# Margin comments on the IMPS transfer function

In intensity-modulated photocurrent spectroscopy (IMPS) the light on a semiconductor electrode is modulated at angular frequency $\omega$, and the modulated photocurrent is recorded at fixed applied voltage. The comments below are attached to the parts of this result:

$$\frac{j(\omega)}{j_h(\omega)}=\frac{k_t+i\omega\,\dfrac{C_H}{C_{sc}+C_H}}{k_t+k_r+i\omega}\cdot\frac{1}{1+i\omega RC_{cell}},\qquad C_{cell}=\frac{C_{sc}C_H}{C_{sc}+C_H}.$$

For $R=0$ and $k_rC_H>k_tC_{sc}$ the curve of $j/j_h$ in the complex plane is an upper semicircle that peaks at $\omega=k_t+k_r$.

**Conventions.** The electrode is n-type, in depletion and planar. Currents, charges and capacitances are taken per unit area, and $R$ is the series resistance times the area. Current from the back contact towards the electrolyte is positive, $e>0$, and harmonic quantities vary as $e^{i\omega t}$. The symbols $j$, $j_h$, $p_s$ and the voltages denote changes from the illuminated steady state. In the complex plane the imaginary part points upwards.

**Premises.**

- The hole current $j_h$ reaches the surface without delay.
- A hole held at the surface either passes to the electrolyte, with rate constant $k_t$ and one elementary charge, or recombines with an electron from the bulk, with rate constant $k_r$.
- The modulated voltages change neither $k_t$, $k_r$ nor $j_h$.
- The capacitances $C_{sc}$ of the space-charge layer and $C_H$ of the Helmholtz layer are constant.

**Abbreviations.**

$$k=k_t+k_r,\qquad \eta=\frac{k_t}{k},\qquad \gamma=\frac{C_H}{C_{sc}+C_H},\qquad \tau=RC_{cell}.$$

## Comment 1, at "$k_t+k_r+i\omega$": why the sum of the rate constants?

**Problem.** The surface hole density obeys

$$\frac{dp_s}{dt}=\frac{j_h}{e}-(k_t+k_r)\,p_s .$$

Find $p_s$ for a harmonic hole current, and for a hole current that is raised by $J$ at $t=0$.

**Solution.** The equation is linear. Subtracting the steady state therefore leaves the same equation for the changes.

For a harmonic current, $d/dt$ becomes $i\omega$, so that

$$e\,p_s=\frac{j_h}{k+i\omega}.$$

The stored charge lags behind the hole current by the angle $\arctan(\omega/k)$, which is $\pi/4$ at $\omega=k$.

For the step, the solution with $p_s(0)=0$ is

$$e\,p_s(t)=\frac{J}{k}\left(1-e^{-kt}\right).$$

Both loss channels empty the same store, so a single relaxation rate appears, and it is their sum. The value of $k$ alone does not tell how the loss is shared between transfer and recombination. That information has to come from the current.

## Comment 2, at "$j(\omega)$": which current does the ammeter read?

**Problem.** Three currents are candidates: the hole current $j_h$, the transfer current $ek_tp_s$, and the difference $j_h-ek_rp_s$. Express the measured current $j$ through them, once in a plane inside the space-charge layer next to the surface, and once in a plane inside the Helmholtz layer. Show that the two expressions agree.

**Solution.** The sum of conduction and displacement current is the same through every plane parallel to the surface. This sum is what flows in the external circuit.

Let $V_{sc}$ be the potential of the bulk minus that of the surface, and $V_H$ the potential of the surface minus that of the electrolyte.

In the first plane, holes arrive with current $j_h$. Electrons that move to the surface to recombine carry the current $-ek_rp_s$. The displacement current is $C_{sc}\,dV_{sc}/dt$. Hence

$$j=j_h-ek_rp_s+C_{sc}\frac{dV_{sc}}{dt}.$$

In the second plane the conduction current is the transfer current:

$$j=ek_tp_s+C_H\frac{dV_H}{dt}.$$

Subtracting the second expression from the first, and using the rate equation, gives

$$e\frac{dp_s}{dt}=C_H\frac{dV_H}{dt}-C_{sc}\frac{dV_{sc}}{dt}.$$

This is the time derivative of Gauss's law for the charge between the two planes, so the expressions agree.

In the steady state the displacement currents vanish, and $j=ek_tp_s=j_h-ek_rp_s$. Under modulation the two conduction currents differ by $e\,dp_s/dt$, and neither of them can be equated with $j$ without knowing the voltages.

## Comment 3, at "$C_H/(C_{sc}+C_H)$": where does the capacitance ratio come from?

**Problem.** Let $R=0$. Eliminate the voltages and find $j/j_h$.

**Solution.** The applied voltage is fixed, so $V_{sc}+V_H=0$ for the changes. Solve the two expressions for $j$ for the voltage derivatives and add them:

$$\frac{j-j_h+ek_rp_s}{C_{sc}}+\frac{j-ek_tp_s}{C_H}=0 .$$

Multiplication by $C_{sc}C_H/(C_{sc}+C_H)$ gives a weighted mean of the two conduction currents:

$$j=\gamma\,(j_h-ek_rp_s)+(1-\gamma)\,ek_tp_s .$$

Collecting the terms in $p_s$ yields

$$j=\gamma j_h+(k_t-\gamma k)\,e\,p_s .$$

With $ep_s=j_h/(k+i\omega)$ this becomes

$$\frac{j}{j_h}=\frac{\gamma(k+i\omega)+k_t-\gamma k}{k+i\omega}=\frac{k_t+i\omega\gamma}{k+i\omega}.$$

The ratio $\gamma$ is thus the weight of the conduction current on the semiconductor side. For $C_{sc}/C_H\to0$ it tends to 1, and $j$ tends to $j_h-ek_rp_s$. For finite $C_{sc}$ part of the arriving charge is balanced by charge on the electrolyte side of the Helmholtz layer, and the other part by charge in the space-charge layer.

## Comment 4, at "semicircle": which way does it open, and what are its ends?

**Problem.** For $R=0$, show that the transfer function traces a semicircle. Find its end points, its top, and the condition under which it lies in the upper half-plane. Identify the end points in the response to a step of the hole current.

**Solution.** Separate the constant part:

$$\frac{j}{j_h}=\gamma-\frac{\gamma-\eta}{1+i\omega/k}.$$

The real and imaginary parts are

$$\mathrm{Re}=\gamma-\frac{(\gamma-\eta)k^2}{k^2+\omega^2},\qquad \mathrm{Im}=\frac{(\gamma-\eta)\,k\,\omega}{k^2+\omega^2}.$$

They satisfy

$$\left(\mathrm{Re}-\frac{\gamma+\eta}{2}\right)^2+\mathrm{Im}^2=\left(\frac{\gamma-\eta}{2}\right)^2 .$$

The curve starts at $\eta=k_t/(k_t+k_r)$ for $\omega\to0$ and ends at $\gamma$ for $\omega\to\infty$. The function $k\omega/(k^2+\omega^2)$ has its maximum $1/2$ at $\omega=k$. If $\gamma>\eta$, the semicircle therefore has its top at $\omega=k_t+k_r$, at the height $(\gamma-\eta)/2$.

The condition $\gamma>\eta$ reads $C_H(k_t+k_r)>k_t(C_{sc}+C_H)$, or

$$k_rC_H>k_tC_{sc}.$$

Recombination alone does not decide the direction. If the two products are equal, the semicircle shrinks to a point. If $k_tC_{sc}$ is larger, it lies in the lower half-plane.

For a step $J$ of the hole current, insert $ep_s(t)$ from Comment 1 into $j=\gamma j_h+(k_t-\gamma k)ep_s$:

$$\frac{j(t)}{J}=\eta+(\gamma-\eta)\,e^{-kt}.$$

The right end $\gamma$ of an upper semicircle is the current just after the step, and the left end $\eta$ is the final current. The decay between them has the rate constant $k$ at which the top is found.

## Comment 5, at "$1/(1+i\omega RC_{cell})$": why a plain factor, and which capacitance?

**Problem.** Include the series resistance $R$. Show that it multiplies the result for $R=0$ by one factor, and find $C_{cell}$. Then find where the curve crosses the real axis at a finite frequency.

**Solution.** The fixed applied voltage now requires $V_{sc}+V_H+Rj=0$. Multiply this by $i\omega$ and insert the voltages from Comment 2:

$$j\left(\frac{1}{C_{sc}}+\frac{1}{C_H}+i\omega R\right)=\frac{j_h-ek_rp_s}{C_{sc}}+\frac{ek_tp_s}{C_H}.$$

Multiply by $C_{cell}=C_{sc}C_H/(C_{sc}+C_H)$. The right-hand side becomes the current for $R=0$, and the bracket on the left becomes $1+i\omega RC_{cell}$. The factor is therefore separate because $p_s$ does not depend on the voltages, and $C_{cell}$ is the series combination of the two layers. The full result is

$$\frac{j}{j_h}=\frac{k_t+i\omega\gamma}{(k+i\omega)(1+i\omega\tau)}.$$

At a crossing the ratio has a real value $h$, so that

$$k_t+i\omega\gamma=h\left[k-\omega^2\tau+i\omega(1+k\tau)\right].$$

The imaginary parts give $h$, and the real parts then give the frequency:

$$h=\frac{\gamma}{1+k\tau},\qquad \omega_\times^2=\frac{k}{\tau}\left(1-\frac{\eta}{h}\right).$$

A crossing at finite frequency exists for $R>0$ if $h>\eta$. Below $\omega_\times$ the curve runs in the upper half-plane, and above it in the lower one, where it goes to the origin for $\omega\to\infty$. The end point $\gamma$ of the semicircle has been replaced by a crossing at the smaller value $h$.

## Comment 6, at "peaks at $\omega=k_t+k_r$": does the resistance move the top?

**Problem.** Let $\gamma>\eta$. Find the position of the maximum of the imaginary part to first order in $K=k\tau$.

**Solution.** With $u=\omega/k$ the imaginary part of the full result is

$$\mathrm{Im}=\frac{u\left[\gamma-\eta-K(\eta+\gamma u^2)\right]}{(1+u^2)(1+K^2u^2)}.$$

The second factor in the denominator contributes in second order. For the term with $K$ use

$$\frac{u(\eta+\gamma u^2)}{1+u^2}=\gamma u-\frac{(\gamma-\eta)u}{1+u^2}.$$

To first order this leaves

$$\mathrm{Im}\approx(1+K)(\gamma-\eta)\frac{u}{1+u^2}-\gamma Ku .$$

Setting the derivative with respect to $u$ to zero gives

$$(1+K)(\gamma-\eta)\frac{1-u^2}{(1+u^2)^2}=\gamma K .$$

Put $u=1-\delta$. To first order in $\delta$ the fraction in $u$ equals $\delta/2$, and hence

$$\delta=\frac{2\gamma K}{\gamma-\eta},\qquad \omega_{peak}\approx k\,(1-\delta).$$

The resistance moves the top to a lower frequency. The shift is governed by $K/(\gamma-\eta)$ and not by $K$ alone, so a flat arc is displaced more than a high one at the same $K$ and $\gamma$.

## Comment 7, at the whole result: a slow photoanode

**Problem.** Treat a model photoanode, an n-type gallium nitride wafer in 1 M NaOH. All parameters are assumed: $k_t=$ 10 s$^{-1}$, $k_r=$ 30 s$^{-1}$, $C_H=$ 20 µF cm$^{-2}$, $C_{sc}=$ 2 µF cm$^{-2}$ and $R=$ 20 Ω cm$^2$.

(a) Find the marks of the IMPS curve.

(b) The hole current is not known, so an observer divides the low-frequency current by the current at the crossing and multiplies by $k$. By what factor does the outcome differ from $k_t$?

(c) At fixed $k_t$, to what value must $k_r$ fall for the upper arc to disappear?

**Solution.** (a) The sum of the rate constants is $k=$ 40.0 s$^{-1}$, and the ratios are $\eta=$ 0.250 and $\gamma=$ 0.909. The series capacitance is $C_{cell}=$ 1.82 µF cm$^{-2}$. It gives $\tau=$ 36.4 µs and $K=k\tau=$ 0.00145.

The formulas of Comment 5 put the crossing at $h=$ 0.908 and $\omega_\times=$ 893 s$^{-1}$. The full transfer function gives these points:

| point | $\omega$ in s$^{-1}$ | $\omega/2\pi$ in Hz | Re | Im |
|---|---|---|---|---|
| low-frequency end | 0 | 0 | 0.250 | 0 |
| $\omega=k_t+k_r$ | 40.0 | 6.37 | 0.580 | 0.329 |
| crossing | 893 | 142 | 0.908 | 0 |
| $\omega=1/\tau$ | 2.75 × 10⁴ | 4380 | 0.455 | −0.454 |

The first-order shift of the top is $\delta=$ 0.00401. The zero of the derivative of the full imaginary part lies at $\omega/k=$ 0.9960. In this model the frequency of the top therefore returns $k_t+k_r$ to within one per cent.

The imaginary part of $j/j_h$ is plotted against $\omega$ for $R=$ 20 Ω cm$^2$ and for $R=0$, with $k_t=$ 10 s$^{-1}$, $k_r=$ 30 s$^{-1}$, $C_H=$ 20 µF cm$^{-2}$ and $C_{sc}=$ 2 µF cm$^{-2}$ held fixed. The two curves nearly coincide around their top at $k_t+k_r$. Only the curve with resistance changes sign, at $\omega_\times$, and it then passes through a minimum near $1/\tau$.

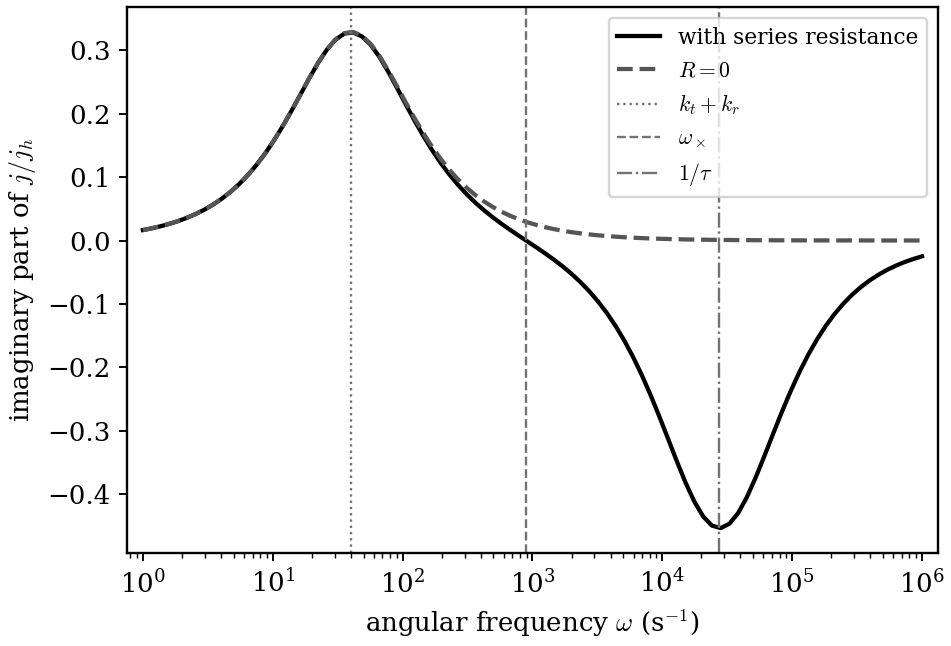

(b) The unknown hole current cancels in the quotient of the two currents, which is $\eta/h$. The observer obtains

$$k_t^{app}=k\,\frac{\eta}{h}=k_t\left(1+\frac{C_{sc}}{C_H}\right)(1+k\tau).$$

Both brackets exceed 1, so the transfer constant is overestimated. Here the factor is 1.10, and $k_t^{app}=$ 11.0 s$^{-1}$. Dividing by the two brackets restores $k_t$, and $k_r=k-k_t$ follows. The correction requires the ratio $C_{sc}/C_H$ and the time constant $\tau$, which the two currents and $k$ do not supply.

(c) The upper arc exists while $h>\eta$, that is, while $\gamma k>k_t(1+k\tau)$. For $\gamma>k_t\tau$, which holds here, this means

$$k_r>\frac{k_t}{\gamma-k_t\tau}-k_t .$$

The limit is 1.00 s$^{-1}$. For $R=0$ it reduces to $k_tC_{sc}/C_H=$ 1.00 s$^{-1}$, in agreement with Comment 4. The absence of an upper arc in this model therefore bounds $k_r$ from above, but does not show that $k_r$ is zero.